Dear colleague,

The mean free path of one species in a gas mixture is the mean speed of its molecules divided by the mean rate at which each of them collides. For hydrogen chloride traces in clean dry air this puts two different masses and two different diameters into every kind of collision with air. I derive the formula below from its premises and then evaluate it for a model of your cleanroom air.

## Premises and conventions

The gas contains species $j=1,2,\dots,s$ with number densities $n_j$, molecular masses $m_j$ and diameters $d_j$. Species 1 is the one whose path we want. The sum over $j$ includes $j=1$. I use five premises.

1. **Hard spheres.** Molecules move in straight lines at constant velocity until they touch. Molecules of species 1 and $j$ touch when their centres are a distance
$$d_{1j}=\tfrac12(d_1+d_j)$$
apart. Each such contact counts as one collision, however small the deflection.
2. **Equilibrium.** The gas is at rest as a whole, uniform and stationary. All species share one temperature $T$, and the velocity of a molecule of species $j$ has the Maxwellian density
$$f_j(\mathbf v)=\left(\frac{m_j}{2\pi k_BT}\right)^{3/2}\exp\left(-\frac{m_jv^2}{2k_BT}\right),\qquad \int f_j\,d^3v=1 .$$
3. **Molecular chaos.** Two molecules about to collide have independent velocities. Around a molecule of species 1, the density of approaching partners with velocities in $d^3v_j$ is $n_jf_j(\mathbf v_j)\,d^3v_j$, right up to contact.
4. **Large numbers.** The sample holds so many molecules of each species that one molecule more or less does not change $n_j$.
5. **No walls.** Contacts with walls are not counted, and the sample is taken from the interior of the gas.

The mean free path $\lambda_1$ is defined as the distance travelled per collision: add up the paths of all molecules of species 1 over a long time, and divide by the number of collisions they suffer.

## From the definition to a ratio of two averages

Take $N_1$ molecules of species 1 and follow them for a time $t$. Let $\bar v_1$ be their mean speed and $\nu_1$ the mean number of collisions that one of them suffers per unit time. Since the gas is stationary, both averages keep their values throughout. The total path is $N_1\bar v_1t$, and the total number of collisions suffered is $N_1\nu_1t$. Hence
$$\lambda_1=\frac{N_1\bar v_1t}{N_1\nu_1t}=\frac{\bar v_1}{\nu_1}.$$

This is also the mean length of the straight segments in a long record. A molecule that collides $K$ times has $K+1$ segments, because the first and last are cut off by the start and end of the record. The mean segment length over all molecules is therefore
$$\frac{N_1\bar v_1t}{N_1\nu_1t+N_1}=\frac{\bar v_1}{\nu_1}\,\frac{\nu_1t}{\nu_1t+1},$$
and the last fraction tends to 1 as $t\to\infty$. The cut segments thus drop out of the definition.

Two averages remain to be found. The mean speed belongs to species 1 alone, whereas the collision rate depends on how fast the partners approach.

## Counting the collisions of one molecule

Pick a molecule of species 1 with velocity $\mathbf v_1$, and consider partners of species $j$ with velocities in a small range $d^3v_j$ around $\mathbf v_j$. In the frame that moves with the chosen molecule, these partners have the relative velocity
$$\mathbf g=\mathbf v_j-\mathbf v_1,\qquad g=|\mathbf g|.$$

Draw a sphere of radius $d_{1j}$ around the centre of the chosen molecule. A collision takes place when the centre of a partner reaches this sphere from outside. Consider a surface element of area $d_{1j}^2\,d\Omega$, and let $\theta$ be the angle between $\mathbf g$ and the inward normal of the element. Partners can arrive there if $0\le\theta<\pi/2$; for larger angles they are moving away from the element.

The centres that arrive within a short time $dt$ fill an oblique cylinder on this element. Its slant length is $g\,dt$ and its height is $g\cos\theta\,dt$, so its volume is
$$d_{1j}^2\,g\cos\theta\,d\Omega\,dt .$$
A second collision within the same interval has a probability of order $dt^2$, which drops out of a rate. Integration over the hemisphere that faces the incoming partners gives the volume swept per unit time:
$$d_{1j}^2\,g\int_0^{2\pi}d\varphi\int_0^{\pi/2}\cos\theta\sin\theta\,d\theta
=d_{1j}^2\,g\cdot2\pi\cdot\tfrac12=\pi d_{1j}^2\,g .$$

The target area is thus $\pi d_{1j}^2$, the cross-section of a sphere whose radius is the contact distance. Multiplying by the density of partners from premise 3, the rate of collisions with this velocity class is
$$\pi d_{1j}^2\,g\,n_jf_j(\mathbf v_j)\,d^3v_j .$$

Now integrate over the partner's velocity and average over the velocity of the chosen molecule. The mean rate of collisions with species $j$ is
$$\nu_{1j}=n_j\pi d_{1j}^2\,\langle g\rangle_{1j},\qquad
\langle g\rangle_{1j}=\iint|\mathbf v_j-\mathbf v_1|\,f_1(\mathbf v_1)f_j(\mathbf v_j)\,d^3v_1\,d^3v_j .$$
Collisions with different species are separate events, so their rates add: $\nu_1=\sum_j\nu_{1j}$.

The term $j=1$ needs no factor $\tfrac12$. We count collisions suffered by a molecule, and an encounter between two molecules of species 1 ends a free path for each of them. The number of encounters per unit volume and time is $\tfrac12n_1\nu_{11}$, but the number of free paths they end is twice that, $n_1\nu_{11}$.

## The mean relative speed

The integral for $\langle g\rangle_{1j}$ runs over six velocity components. It separates in the variables of relative and centre-of-mass motion. Let
$$M=m_1+m_j,\qquad \mu_{1j}=\frac{m_1m_j}{m_1+m_j},\qquad
\mathbf G=\frac{m_1\mathbf v_1+m_j\mathbf v_j}{M}.$$
Together with $\mathbf g=\mathbf v_j-\mathbf v_1$ this gives
$$\mathbf v_1=\mathbf G-\frac{m_j}{M}\mathbf g,\qquad
\mathbf v_j=\mathbf G+\frac{m_1}{M}\mathbf g .$$

**The exponent.** Insert these velocities into twice the kinetic energy, $m_1v_1^2+m_jv_j^2$. The mixed terms are $-2(m_1m_j/M)\,\mathbf G\cdot\mathbf g$ and $+2(m_1m_j/M)\,\mathbf G\cdot\mathbf g$, and they cancel. The coefficient of $g^2$ is
$$\frac{m_1m_j^2+m_jm_1^2}{M^2}=\frac{m_1m_j}{M}=\mu_{1j},$$
so that
$$m_1v_1^2+m_jv_j^2=MG^2+\mu_{1j}g^2 .$$

**The volume element.** For each Cartesian component, the determinant of the transformation from $(G,g)$ to $(v_1,v_j)$ is
$$\begin{vmatrix}1&-m_j/M\\1&m_1/M\end{vmatrix}=\frac{m_1+m_j}{M}=1 .$$
Hence $d^3v_1\,d^3v_j=d^3G\,d^3g$.

**The prefactor.** Since $m_1m_j=M\mu_{1j}$, the product of the two normalising factors is
$$\left(\frac{m_1}{2\pi k_BT}\right)^{3/2}\left(\frac{m_j}{2\pi k_BT}\right)^{3/2}
=\left(\frac{M}{2\pi k_BT}\right)^{3/2}\left(\frac{\mu_{1j}}{2\pi k_BT}\right)^{3/2}.$$

The joint density is therefore a Maxwellian for $\mathbf G$ with mass $M$ times a Maxwellian for $\mathbf g$ with mass $\mu_{1j}$. The common temperature is needed here: it lets the two exponents combine into one kinetic energy divided by $k_BT$. The integral over $\mathbf G$ equals 1. In spherical coordinates for $\mathbf g$ what remains is
$$\langle g\rangle_{1j}=4\pi\left(\frac{\mu_{1j}}{2\pi k_BT}\right)^{3/2}
\int_0^\infty g^3\exp\left(-\frac{\mu_{1j}g^2}{2k_BT}\right)dg .$$

With $a=\mu_{1j}/(2k_BT)$ and the substitution $y=ag^2$, the integral becomes
$$\int_0^\infty g^3e^{-ag^2}\,dg=\frac1{2a^2}\int_0^\infty ye^{-y}\,dy=\frac1{2a^2}=2\left(\frac{k_BT}{\mu_{1j}}\right)^2 .$$
Collecting the factors,
$$\langle g\rangle_{1j}=\frac{8\pi}{(2\pi)^{3/2}}\sqrt{\frac{k_BT}{\mu_{1j}}}
=\sqrt{\frac{8k_BT}{\pi\mu_{1j}}} .$$

The mean speed of species 1 is the same radial integral with $m_1$ in place of $\mu_{1j}$:
$$\bar v_1=\sqrt{\frac{8k_BT}{\pi m_1}} .$$

## The result

Divide the mean relative speed by the mean speed. The temperature cancels, and
$$\frac{\langle g\rangle_{1j}}{\bar v_1}=\sqrt{\frac{m_1}{\mu_{1j}}}
=\sqrt{\frac{m_1+m_j}{m_j}}=\sqrt{1+\frac{m_1}{m_j}} .$$
Therefore
$$\frac1{\lambda_1}=\frac{\nu_1}{\bar v_1}=\sum_jn_j\pi d_{1j}^2\,\frac{\langle g\rangle_{1j}}{\bar v_1},$$
which is the formula we want:
$$\boxed{\;\lambda_1=\frac{1}{\displaystyle\sum_jn_j\,\pi d_{1j}^2\sqrt{1+\frac{m_1}{m_j}}}\;}$$

It holds under the five premises and for the definition of $\lambda_1$ as distance per collision. Four consequences follow directly.

**Pure gas.** With one species, $m_1/m_j=1$ and $d_{1j}=d$, so $\lambda=1/(\sqrt2\,n\pi d^2)$.

**Relabelling.** Divide a pure gas of density $n$ into two groups of identical molecules with densities $n_1$ and $n_2$. Both terms carry the factor $\sqrt2$ and the same diameter, so the sum is $\sqrt2\,(n_1+n_2)\pi d^2=\sqrt2\,n\pi d^2$. The path does not depend on the labels, as it must not. This agreement relies on counting the $j=1$ term without a factor $\tfrac12$.

**Unequal masses.** The square root can be written as $\sqrt{1+(\bar v_j/\bar v_1)^2}$, because $\bar v_j/\bar v_1=\sqrt{m_1/m_j}$. For partners of very large mass it tends to 1: they stand nearly still, and the molecule sweeps out its own cylinder. For very light partners it grows as $\sqrt{m_1/m_j}$: the heavy molecule is struck many times while it covers a short distance.

The plot below shows the square root against the mass ratio $m_1/m_j$, the only quantity it depends on, together with its two limiting forms. The limits cross at equal masses, where the full factor is $\sqrt2$; it lies above both of them throughout and approaches one on each side.

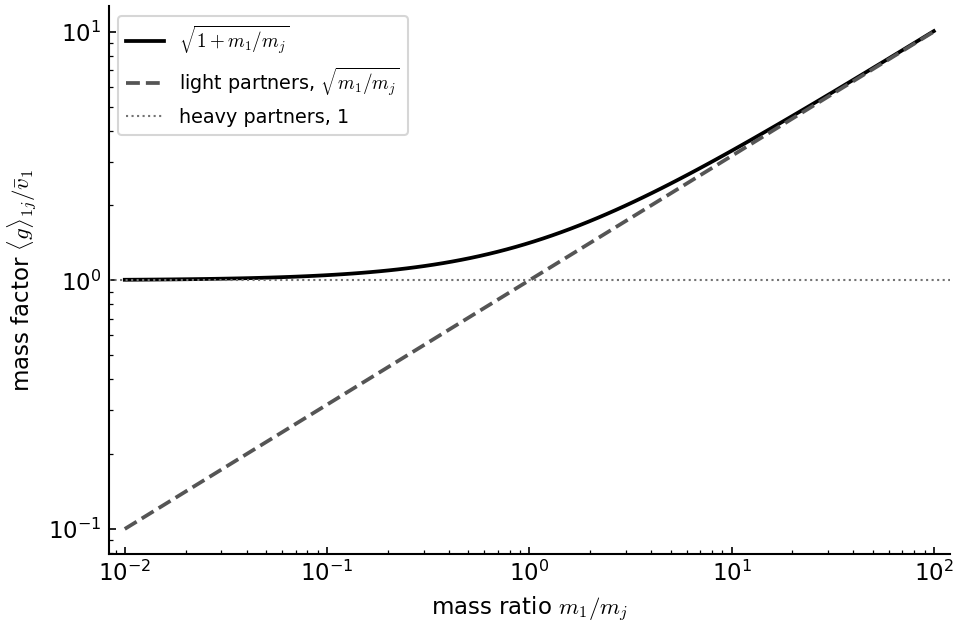

**Pressure and temperature.** If the mixture obeys the ideal-gas law, then $n_j=x_jp/(k_BT)$ with mole fractions $x_j$. At fixed composition and fixed diameters, $\lambda_1$ is proportional to $T/p$.

## A second route to the mass factor

The square root came from a change of variables. It can be tested without that change by averaging over directions first and over speeds afterwards.

Both velocity distributions are isotropic and independent, so the cosine $z$ of the angle between $\mathbf v_1$ and $\mathbf v_j$ is uniformly distributed between $-1$ and 1. For fixed speeds $v$ and $w$ of the two molecules, the mean relative speed is
$$\frac12\int_{-1}^{1}\sqrt{v^2+w^2-2vwz}\;dz=\frac{(v+w)^3-|v-w|^3}{6vw} .$$

Now measure both speeds in units of $\sqrt{2k_BT/m_1}$ and set $r=m_j/m_1$. The speed densities are
$$\frac{4}{\sqrt\pi}\,v^2e^{-v^2}\qquad\text{and}\qquad\frac{4}{\sqrt\pi}\,r^{3/2}w^2e^{-rw^2},$$
and the mean speed of species 1 is $2/\sqrt\pi$. Averaging the relative speed and dividing by this mean speed gives
$$\frac{\langle g\rangle_{1j}}{\bar v_1}=\frac{4r^{3/2}}{3\sqrt\pi}\int_0^\infty\!\!\int_0^\infty vw\,e^{-v^2-rw^2}\left[(v+w)^3-|v-w|^3\right]dv\,dw .$$

For hydrogen chloride (36.46 amu) among nitrogen molecules (28.01 amu), numerical integration up to $v=w=8$ gives 1.51713. The square root $\sqrt{1+m_1/m_j}$ gives 1.51713.

## Hydrogen chloride in clean dry air

Take air at 295 K and 101325 Pa with a hydrogen chloride mole fraction of 10⁻⁸. I model the dry air as a mixture of nitrogen and oxygen, with assumed mole fractions of 0.79 and 0.21 in the air itself. The oxygen mass is 32.00 amu. The hard-sphere diameters are assumed parameters: 0.36 nm for HCl, 0.37 nm for N₂ and 0.35 nm for O₂. The resulting path is therefore a property of this model.

The ideal-gas law gives the total number density $n=p/(k_BT)$ = 2.49 × 10¹⁹ cm⁻³. Hydrogen chloride takes its mole fraction of this total, and the two air gases share the rest. Each row of the table holds one term of the sum in the denominator.

| Partner $j$ | $n_j$ (cm⁻³) | $d_{1j}$ (nm) | $\sqrt{1+m_1/m_j}$ | Term (m⁻¹) |
|---|---|---|---|---|
| N₂ | 1.97 × 10¹⁹ | 0.365 | 1.52 | 1.25 × 10⁷ |
| O₂ | 5.22 × 10¹⁸ | 0.355 | 1.46 | 3.03 × 10⁶ |
| HCl | 2.49 × 10¹¹ | 0.36 | 1.41 | 0.143 |

The terms add up to 1.55 × 10⁷ m⁻¹. Each term divided by this sum is the fraction of collisions with that partner. Nitrogen accounts for 80.5 % of the collisions of an HCl molecule, and other HCl molecules account for a fraction of 9.2 × 10⁻⁹.

The pure-gas factor $\sqrt2$ in every row would make the path too long, because HCl is heavier than both air molecules and its mass factors with them exceed $\sqrt2$. With the same densities and contact distances, that substitution would overestimate the path by 6.5 %.

The mean speed of the HCl molecules is $\bar v_1$ = 414 m/s, and the collision rate summed over the three partners is $\nu_1$ = 6.42 × 10⁹ s⁻¹. Their ratio, equal to the reciprocal of the sum in the table, is the mean free path of hydrogen chloride in this model air:

**$\lambda_1$ = 64.5 nm.**